# Lamé band edges for n = 1 and 2: put them in order before reading off gaps

The Lamé problem on the whole line is

$$-\psi''+V\psi=E\psi,\qquad V(x)=n(n+1)\,m\,\mathrm{sn}^2(x|m),\qquad 0<m<1,$$

where $m$ is the parameter (the squared modulus). The potential has the period $a$, which is twice the complete elliptic integral of the first kind $K(m)$. "Periodic" (P) and "antiperiodic" (A) refer to a shift by $a$, under which sn and cn change sign and dn does not.

The setting is a model semiconductor superlattice with $m$ = 0.05, an assumed effective mass $M$ of 0.1 electron masses and an assumed period $L$ of 10 nm. Lengths are in units of $\ell=L/a$ and energies in units of $U=\hbar^2/(2M\ell^2)$, which is 38.6 meV here.

## Wrong attempt: do not use

For $n=2$ the five edge states and their energies are as follows, with $S=\sqrt{1-m+m^2}$ and $E_\pm=2+2m\pm2S$.

| State | Energy | Class |
|---|---|---|
| $1-\tfrac12E_-\,\mathrm{sn}^2$ | $E_-$ | P |
| cn dn | $1+m$ | A |
| sn dn | $1+4m$ | A |
| sn cn | $4+m$ | P |
| $1-\tfrac12E_+\,\mathrm{sn}^2$ | $E_+$ | P |

The attempt then argues:

1. Each band starts at a periodic edge and ends at an antiperiodic edge.
2. The classes therefore alternate as P, A, P, A, P. Filling each class from below gives the order $E_-,\;1+m,\;4+m,\;1+4m,\;E_+$.
3. The first gap lies between $1+m$ and $4+m$, so its width is $3$. The second lies between $1+4m$ and $E_+$, so its width is $1-2m+2S$.

**Wrong answer:** the first gap is $3U$ = 116 meV.

## The symptom

The claimed first gap does not depend on $m$, although $V$ vanishes as $m\to0$.

A bound makes the conflict quantitative. Since $0\le V\le6m$, write $V=3m+(V-3m)$ with $|V-3m|\le3m$. The operator $-d^2/dx^2+3m$ has the gapless spectrum $[3m,\infty)$. A bounded self-adjoint perturbation of norm at most $3m$ leaves some spectrum within $3m$ of each of these points. No gap can then be wider than $6m$, which is 0.300 here, against the claimed 3.

The second band shows the same fault: it would run from $4+m$ to $1+4m$, with the negative width $-3(1-m)$ = −2.85.

## The faulty line

The energies are right. Line 1 is wrong.

Let $u_1,u_2$ be solutions with $u_1(0)=u_2'(0)=1$ and $u_1'(0)=u_2(0)=0$. A Bloch state of wave number $k$ satisfies

$$u_1(a)+u_2'(a)=2\cos(ka).$$

By Hill's theory the left side falls from $2$ to $-2$ across the first band and rises from $-2$ to $2$ across the second. The first band thus runs from P to A, and the second from A to P. The edge sequence is **P, then an A pair, then a P pair**, and each gap lies between two edges of the same class.

## Mended derivation

**The n = 1 edges.** From $\mathrm{sn}'=\mathrm{cn}\,\mathrm{dn}$, $\mathrm{cn}'=-\mathrm{sn}\,\mathrm{dn}$ and $\mathrm{dn}'=-m\,\mathrm{sn}\,\mathrm{cn}$ follow

$$\begin{aligned}
\mathrm{sn}''&=-(1+m)\,\mathrm{sn}+2m\,\mathrm{sn}^3,\\
\mathrm{cn}''&=-(1-2m)\,\mathrm{cn}-2m\,\mathrm{cn}^3,\\
\mathrm{dn}''&=(2-m)\,\mathrm{dn}-2\,\mathrm{dn}^3.
\end{aligned}$$

With $\mathrm{cn}^2=1-\mathrm{sn}^2$ and $\mathrm{dn}^2=1-m\,\mathrm{sn}^2$, these are the $n=1$ equation with $E=m$ for dn (P), $E=1$ for cn (A) and $E=1+m$ for sn (A). The single gap has width $m$.

**Three n = 2 edges.** Differentiate the same three equations once. Each derivative solves the $n=2$ equation:

- $\mathrm{sn}'=\mathrm{cn}\,\mathrm{dn}$ has $E=1+m$.
- $\mathrm{cn}'=-\mathrm{sn}\,\mathrm{dn}$ has $E=1+4m$.
- $\mathrm{dn}'=-m\,\mathrm{sn}\,\mathrm{cn}$ has $E=4+m$.

**The other two.** Put $w=\mathrm{sn}^2$. Then $w''=2-4(1+m)w+6mw^2$, and the trial state $\alpha+\beta w$ gives

$$E\alpha=-2\beta,\qquad E\beta=6m\alpha+4(1+m)\beta.$$

Eliminating $\beta=-E\alpha/2$ leaves $E^2-4(1+m)E+12m=0$, whose roots are $E_\pm$.

**Order.** The differences of squares

$$4S^2-(1+m)^2=3(1-m)^2,\qquad 4S^2-(2-m)^2=3m^2$$

are positive, so $E_-<1+m$ and $4+m<E_+$. For $0<m<1$ the full order is

$$E_-\;<\;1+m\;<\;1+4m\;<\;4+m\;<\;E_+ .$$

The zeros per period confirm that no edge is missing in between. Since $E_-<2<E_+$, the states have 0, 1, 1, 2, 2 zeros in this order. By the oscillation theorem for Hill's equation, these are the zero counts of the five lowest edges. Ince's theorem for integer $n$ states that all gaps beyond the first $n$ are closed.

**Result for n = 2:**

$$g_1=(1+4m)-(1+m)=3m,\qquad g_2=E_+-(4+m)=m-2+2S.$$

**Limit check.** As $m\to1$, $V\to6-6\,\mathrm{sech}^2x$. Subtracting 6 from the edges gives $-4,-4,-1,-1,0$: the two bands shrink to the bound levels $-4$ and $-1$ of $-6\,\mathrm{sech}^2x$, and the last edge becomes the threshold. For $n=1$, subtracting 2 gives $-1,-1,0$, the level and threshold of $-2\,\mathrm{sech}^2x$.

The parameter $m$ runs from 0 to 1 in the plot of the five band edges for fixed $n=2$, with energies in units of $U$. The two A edges separate from a common value at $m=0$, as do the upper two P edges, and these pairs bound the two gaps. Towards $m=1$ the edges of each band meet instead, $E_-$ with $1+m$ and $1+4m$ with $4+m$.

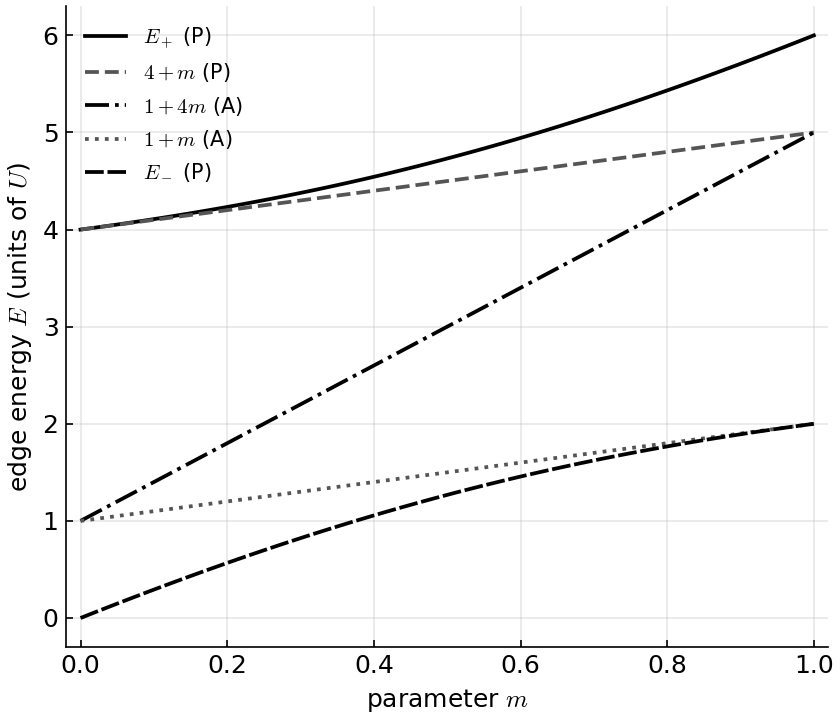

## Comparison with nearly free electrons

Let $\theta=\pi x/a$, $N=n(n+1)$ and $V=\sum_jV_je^{2ij\theta}$. To leading order in $m$, the plane waves $e^{ip\theta}$ have energy $p^2$, and $w=\tfrac12(1-\cos2\theta)$ gives $V_1=-Nm/4$.

The $\cos4\theta$ part of $w$, with coefficient $c$, follows from the equation for $w''$: $-16c=-4c+6m/8$, so $c=-m/16$ and $V_2=-Nm^2/32$.

- **First gap.** $V_1$ couples $p=\pm1$, so the width is $2|V_1|$. For $n=2$ this is $3m$. Because $V_1<0$, the cosine-like state cn dn lies below sn dn.
- **Second gap.** The states $p=\pm2$ couple directly through $V_2$ and, at the same order in $m$, through $p=0$:

$$W=V_2+\frac{V_1^2}{4}=\frac{N(N-2)}{64}\,m^2 .$$

For $n=1$, $W=0$, in agreement with the closed second gap. For $n=2$, $W=3m^2/8$ and the width is $2W=3m^2/4$. Since $W>0$, the sine-like state sn cn lies below the cosine-like state at $E_+$. Keeping $V_2$ alone would reverse this pair, which is a second way to misorder the edges.

## Size of the error

For $n=2$ and $m$ = 0.05:

| Gap | Wrong order | Right order | Nearly free, leading order | Right order, in meV |
|---|---|---|---|---|
| first | 3 | 0.150 | 0.150 | 5.79 |
| second | 2.85 | 0.00192 | 0.00187 | 0.0741 |

The wrong order exchanges $1+4m$ and $4+m$, so it makes both gaps too wide by the same amount, $3(1-m)U$ = 110 meV. The first gap comes out too large by the factor $1/m$ = 20, and the second by the factor 1480.